\section*{Interstitial supersaturation pumped by inward dopant diffusion: limits and scaling}

\subsection*{1. Model}

A donor enters the half-space $x>0$, undoped at $t=0$, from a surface held at concentration $C_{\mathrm s}$. The subscript s marks surface values. Fluxes count positive inward. Premises:
\begin{enumerate}
\item Temperature is uniform and constant. Donors, of concentration $C$, are fully ionised. Carriers are nondegenerate and the crystal is locally neutral. With electron density $n$ and intrinsic density $n_i$, put $y=C/n_i$ and $u=n/n_i$; then $y=u-1/u$.
\item The donor moves as a neutral donor--interstitial pair, with $\mathrm{A^++I^0+e^-\rightleftharpoons(AI)^0}$ in local equilibrium. Pairs are a vanishing fraction of $C$.
\item Free self-interstitials move in the neutral state, with diffusivity $D_I$, concentration $C_I$ and equilibrium concentration $C_I^*$. Put $s=C_I/C_I^*$ and $G=D_IC_I^*$. At the surface $s=1$.
\item Interstitials, free and paired, are quasi-steady, and the bulk absorbs none.
\end{enumerate}
Mass action makes the pair concentration proportional to $Cus$. Neutral species do not drift, so the pair and free-interstitial fluxes are
\begin{equation}
J_A=-D_i\,\partial_x(Cus)=-G\,\partial_x(sP),\qquad J_I=-G\,\partial_x s,\qquad P=\frac{D_iCu}{G}.
\label{eq:flux}
\end{equation}
Here $D_i$ is the dopant diffusivity at $u=s=1$. Each pair carries one interstitial. By premise 4, $J_A+J_I$ is independent of $x$ and equals its bulk value, zero. Hence $s(1+P)$ is constant:
\begin{equation}
s(x)=\frac{1+P_{\mathrm s}}{1+P(x)},\qquad s_\infty=1+P_{\mathrm s}.
\label{eq:s}
\end{equation}
Pairs carry interstitials inward; $s$ rises with depth until the free interstitials return at the same rate.

\subsection*{2. Dimensional analysis}

The quantities are $C$, $x$, $t$, $C_{\mathrm s}$, $n_i$, $D_i$ and $G$, the last a concentration times a diffusivity. Seven quantities and three dimensions (concentration, length, time) leave four groups:
\begin{equation}
y=f\!\left(\frac{x}{\sqrt{D_it}};\,y_{\mathrm s},\gamma\right),\qquad \gamma=\frac{D_in_i}{G}.
\end{equation}
Depths and dose therefore grow as $\sqrt t$, and $s_\infty$ is independent of time. The factors $D_I$ and $C_I^*$ enter through their product. In these groups
\begin{equation}
u=\frac y2+\sqrt{1+\frac{y^2}{4}},\qquad P=\gamma yu=\gamma(u^2-1),\qquad y=\frac{P}{\sqrt{\gamma(\gamma+P)}}.
\label{eq:P}
\end{equation}

\subsection*{3. Light and heavy doping}

Expand the root in \eqref{eq:P}:
\begin{equation}
P=\gamma y\left(1+\frac y2+\dots\right)\quad(y\ll1),\qquad
P=\gamma y^2\left(1+\frac1{y^2}+\dots\right)\quad(y\gg1).
\label{eq:doping}
\end{equation}
The leading terms cross at $y=1$. The excess $s_\infty-1$ is linear in $C_{\mathrm s}$ for an intrinsic surface and quadratic for an extrinsic one. The second power comes from the electron bound in each pair.

\subsection*{4. Weak and strong pumping}

For weak pumping, $P_{\mathrm s}\ll1$, \eqref{eq:s} gives
\begin{equation}
s=1+(P_{\mathrm s}-P)-P(P_{\mathrm s}-P)+\dots
\end{equation}
Strong pumping, $P_{\mathrm s}\gg1$, splits the profile into two zones:
\begin{equation}
s=\frac{P_{\mathrm s}}{P}\left(1+\frac1{P_{\mathrm s}}-\frac1P+\dots\right)\quad(P\gg1),\qquad
s=s_\infty(1-P+\dots)\quad(P\ll1).
\end{equation}
In the first zone the pair concentration, proportional to $sP$, is flat to leading order. In the second, $s$ is flat. They meet at $P=1$, where $s=s_\infty/2$ and
\begin{equation}
y_1=\frac1{\sqrt{\gamma(1+\gamma)}}=
\begin{cases}
\gamma^{-1/2}\,(1-\gamma/2+\dots), & \gamma\ll1,\\
\gamma^{-1}\,\bigl(1-1/(2\gamma)+\dots\bigr), & \gamma\gg1.
\end{cases}
\label{eq:y1}
\end{equation}
The concentration $C_1=n_iy_1$ is independent of $C_{\mathrm s}$. It is also the surface concentration at which $s_\infty=2$. Pumping sets in at extrinsic doping for small $\gamma$ and at intrinsic doping for large $\gamma$; $y_1=1$ at $\gamma=(\sqrt5-1)/2$.

\subsection*{5. Effective diffusivity}

Insert \eqref{eq:s} in \eqref{eq:flux}. Then $J_A=-D\,\partial_xC$, with
\begin{equation}
D=D_i\,g\,\frac{1+P_{\mathrm s}}{(1+P)^2},\qquad g=\frac{d(yu)}{dy}=\frac{2u^3}{1+u^2}.
\label{eq:D}
\end{equation}
Without pumping ($\gamma\to0$), $D=D_ig$. The surface and deep-tail values are
\begin{equation}
D_{\mathrm s}=\frac{D_ig_{\mathrm s}}{1+P_{\mathrm s}},\qquad D_{\mathrm t}=D_i(1+P_{\mathrm s}).
\label{eq:ends}
\end{equation}
Pumping enhances the tail by $1+P_{\mathrm s}$ and slows the surface by the same factor. The effect changes sign at
\begin{equation}
P_\times=\sqrt{1+P_{\mathrm s}}-1=
\begin{cases}
P_{\mathrm s}/2-P_{\mathrm s}^2/8+\dots, & P_{\mathrm s}\ll1,\\
\sqrt{P_{\mathrm s}}-1+\dots, & P_{\mathrm s}\gg1.
\end{cases}
\label{eq:Px}
\end{equation}
The ratio $D/D_{\mathrm t}=g/(1+P)^2$ does not contain $C_{\mathrm s}$. By \eqref{eq:doping} its limits are
\begin{equation}
\frac{D}{D_{\mathrm t}}=
\begin{cases}
1+(1-2\gamma)y+\dots, & y\ll1,\ P\ll1,\\[4pt]
\dfrac{2}{\gamma^2y^3}\left(1-\dfrac{2(1+\gamma)}{\gamma y^2}+\dots\right), & y\gg1,\ P\gg1.
\end{cases}
\end{equation}
To locate a maximum between them, differentiate \eqref{eq:D}:
\begin{equation}
\frac{d\ln D}{du}=-\frac{3\gamma u^4-(1-2\gamma)u^2-3(1-\gamma)}{u(1+u^2)(1+P)}.
\end{equation}
The numerator equals $8\gamma-4$ at $u=1$. For $\gamma\ge1/2$ it grows with $u$, so $D$ falls monotonically with $C$. For $\gamma<1/2$ it has one root with $u>1$, a maximum of $D$, at
\begin{equation}
P_{\mathrm m}=\frac{1-8\gamma+\sqrt{1+32\gamma(1-\gamma)}}{6}=\frac13+\frac{4\gamma}{3}+\dots
\label{eq:Pm}
\end{equation}
The profile contains this maximum if $P_{\mathrm s}>P_{\mathrm m}$. For small $\gamma$ its height is
\begin{equation}
\frac{D_{\mathrm m}}{D_{\mathrm t}}=\frac{3\sqrt3}{8\sqrt\gamma}\left(1-\frac{3\gamma}{2}+\dots\right).
\label{eq:Dm}
\end{equation}

\subsection*{6. Depth and dose}

Define the tail length $L=\sqrt{D_{\mathrm t}t}$. From \eqref{eq:P} and \eqref{eq:ends}, its sensitivity to the surface concentration is
\begin{equation}
m=\frac{d\ln L}{d\ln C_{\mathrm s}}=\frac{P_{\mathrm s}}{1+P_{\mathrm s}}\,\frac{u_{\mathrm s}^2}{1+u_{\mathrm s}^2}.
\end{equation}
Thus $m\to0$ for weak pumping, $m\to1/2$ for strong intrinsic pumping, and $m\to1$ for strong extrinsic pumping. In the last regime
\begin{equation}
D_{\mathrm t}=\frac{D_i^2C_{\mathrm s}^2}{n_iG}\left(1+\frac{1+\gamma}{\gamma y_{\mathrm s}^2}+\dots\right).
\label{eq:Dt}
\end{equation}
The diffusivity $D_i$ enters twice: pairs create the supersaturation, and pairs carry the tail.

Dopant conservation reads $\partial_tC=G\,\partial_x^2(sP)$. Multiply by $x$ and integrate by parts, with $C$ and its gradient decaying faster than any power of depth. The surviving boundary term is $GP_{\mathrm s}$. With dose $Q=\int_0^\infty C\,dx$ and mean depth $\bar x$,
\begin{equation}
Q\bar x=\int_0^\infty xC\,dx=GP_{\mathrm s}t=D_iC_{\mathrm s}u_{\mathrm s}t.
\label{eq:moment}
\end{equation}
The result is independent of $G$. At fixed $C_{\mathrm s}$ and $t$, any factor that pumping gains in mean depth it loses in dose.

\subsection*{7. Nonzero net flux}

Relax premise 4. Let a sink-free, quasi-steady layer $0<x<w$ hold all the dopant, so that $P(w)=0$, and carry a net interstitial flux $J_0$. Integrating \eqref{eq:flux} gives
\begin{equation}
s(1+P)=1+P_{\mathrm s}-J_0x/G.
\end{equation}
Beyond $w$, let sinks remove excess interstitials with lifetime $\tau$. The steady equation $D_I\,\partial_x^2s=(s-1)/\tau$ makes $s-1$ decay over $\ell=\sqrt{D_I\tau}$. So $J_0=G(s_w-1)/\ell$, where $s_w=s(w)$. Matching at $w$,
\begin{equation}
s_w-1=\frac{P_{\mathrm s}}{1+w/\ell}=
\begin{cases}
P_{\mathrm s}\,(1-w/\ell+\dots), & w\ll\ell,\\
P_{\mathrm s}\,(\ell/w)(1-\ell/w+\dots), & w\gg\ell.
\end{cases}
\label{eq:sink}
\end{equation}
The crossover is $w=\ell$, where half the excess is lost.

A sink-free bulk also draws flux while it fills. With its edge held at $s_w$ from $t=0$,
\begin{equation}
s-1=(s_w-1)\,\mathrm{erfc}\frac{x-w}{2\sqrt{D_It}}.
\end{equation}
The flux at $w$ has the same form as before, with $\ell=\sqrt{\pi D_It}$. To first order the excess is lowered by the fraction $w/\sqrt{\pi D_It}$. Equation \eqref{eq:s} therefore needs both $w\ll\sqrt{D_I\tau}$ and $w\ll\sqrt{\pi D_It}$.

\subsection*{8. A model phosphorus emitter}

A solar-cell emitter is diffused at $850\,^\circ\mathrm C$ for $t=1800$ s. Assume the round parameters $C_{\mathrm s}=2 \times 10^{20}\,\mathrm{cm^{-3}}$, $n_i=4 \times 10^{18}\,\mathrm{cm^{-3}}$, $D_i=10^{-16}\,\mathrm{cm^2/s}$ and $G=10^{4}\,\mathrm{cm^{-1}s^{-1}}$. All results below are the model's.

\begin{itemize}
\item Groups: $\gamma=0.040$, $y_{\mathrm s}=50.0$, $P_{\mathrm s}=100.0$. The emitter is extrinsic and strongly pumped, with $s_\infty=101.0$.
\item Tail: $D_{\mathrm t}=1.01 \times 10^{-14}\,\mathrm{cm^2/s}$. The correction term in \eqref{eq:Dt} is $1.04$\,\%. The tail length is $42.6$ nm, against $4.24$ nm without pumping.
\item Surface: $D_{\mathrm s}=9.90 \times 10^{-17}\,\mathrm{cm^2/s}$, against $1.00 \times 10^{-14}\,\mathrm{cm^2/s}$ without pumping.
\item Crossovers, in order of falling concentration: retardation turns to enhancement at $6.00 \times 10^{19}\,\mathrm{cm^{-3}}$, by \eqref{eq:Px}; $s$ reaches $s_\infty/2$ at $1.96 \times 10^{19}\,\mathrm{cm^{-3}}$, by \eqref{eq:y1}; $D$ peaks at $1.14 \times 10^{19}\,\mathrm{cm^{-3}}$, by \eqref{eq:Pm}.
\item Peak height: $D_{\mathrm m}/D_{\mathrm t}=3.11$ from \eqref{eq:D}, and $3.05$ from the two terms of \eqref{eq:Dm}.
\item First moment, by \eqref{eq:moment}: $Q\bar x=1.80 \times 10^{9}\,\mathrm{cm^{-1}}$.
\item Net flux: for assumed $w=500$ nm and $\ell=10\,\mu\mathrm m$, \eqref{eq:sink} gives $s_w=96.3$. With no sinks and an assumed $D_I=10^{-7}\,\mathrm{cm^2/s}$, filling the bulk lowers the excess by $0.21$\,\%.
\end{itemize}

The effective diffusivity \eqref{eq:D} is plotted against the local concentration in this emitter, with $\gamma=0.040$, $C_{\mathrm s}=2 \times 10^{20}\,\mathrm{cm^{-3}}$ and zero net flux, beside the unpumped $D_ig$. Pumping slows the surface, at the right edge, by the factor $1+P_{\mathrm s}=101$ and enhances the deep tail, on the left, by the same factor. As $C$ falls from its surface value, the pumped curve crosses the unpumped one at $6.00 \times 10^{19}\,\mathrm{cm^{-3}}$, peaks at $1.14 \times 10^{19}\,\mathrm{cm^{-3}}$ with height $3.11\,D_{\mathrm t}$, and settles to $D_{\mathrm t}$.

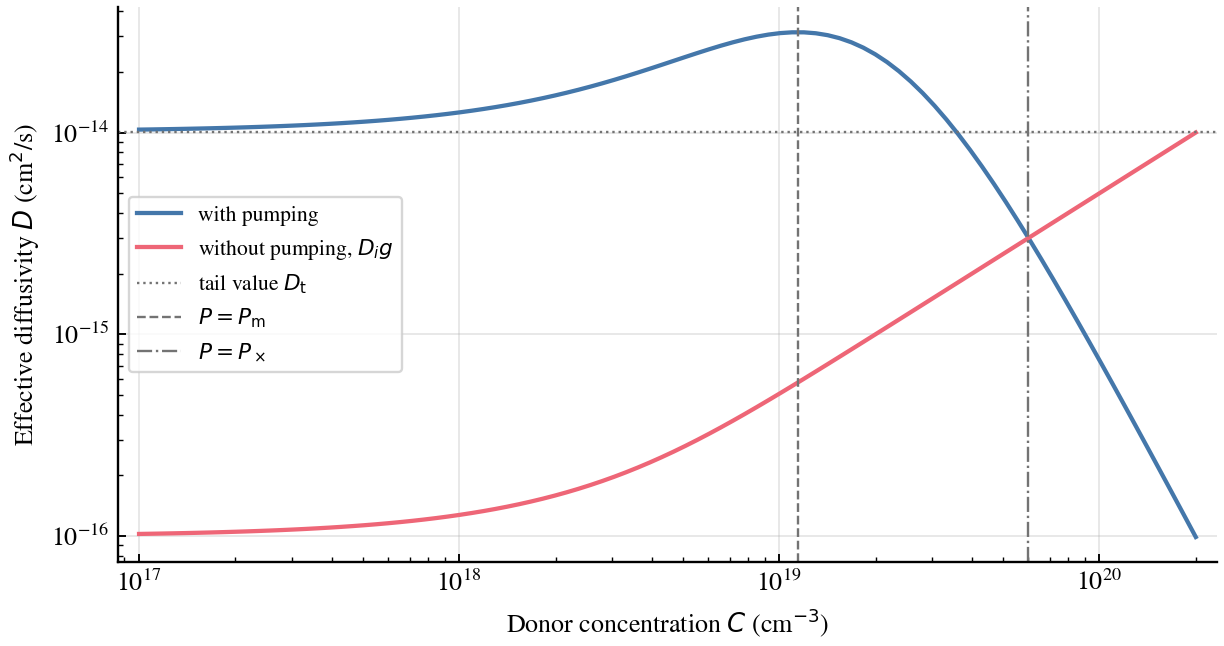

Varying $C_{\mathrm s}$ at fixed $n_i$, $D_i$, $G$ and $t$, with zero net flux, runs from weak pumping through the crossover to $L\propto C_{\mathrm s}$:

\begin{center}
\begin{tabular}{ccccc}
$C_{\mathrm s}$ ($\mathrm{cm^{-3}}$) & $y_{\mathrm s}$ & $P_{\mathrm s}$ & $L$ (nm) & $m$\\
\hline
$10^{18}$ & $0.250$ & $0.0113$ & $4.27$ & $0.006$\\
$2 \times 10^{19}$ & $5$ & $1.04$ & $6.06$ & $0.491$\\
$10^{20}$ & $25$ & $25.0$ & $21.6$ & $0.960$\\
$2 \times 10^{20}$ & $50$ & $100$ & $42.6$ & $0.990$\\
\end{tabular}
\end{center}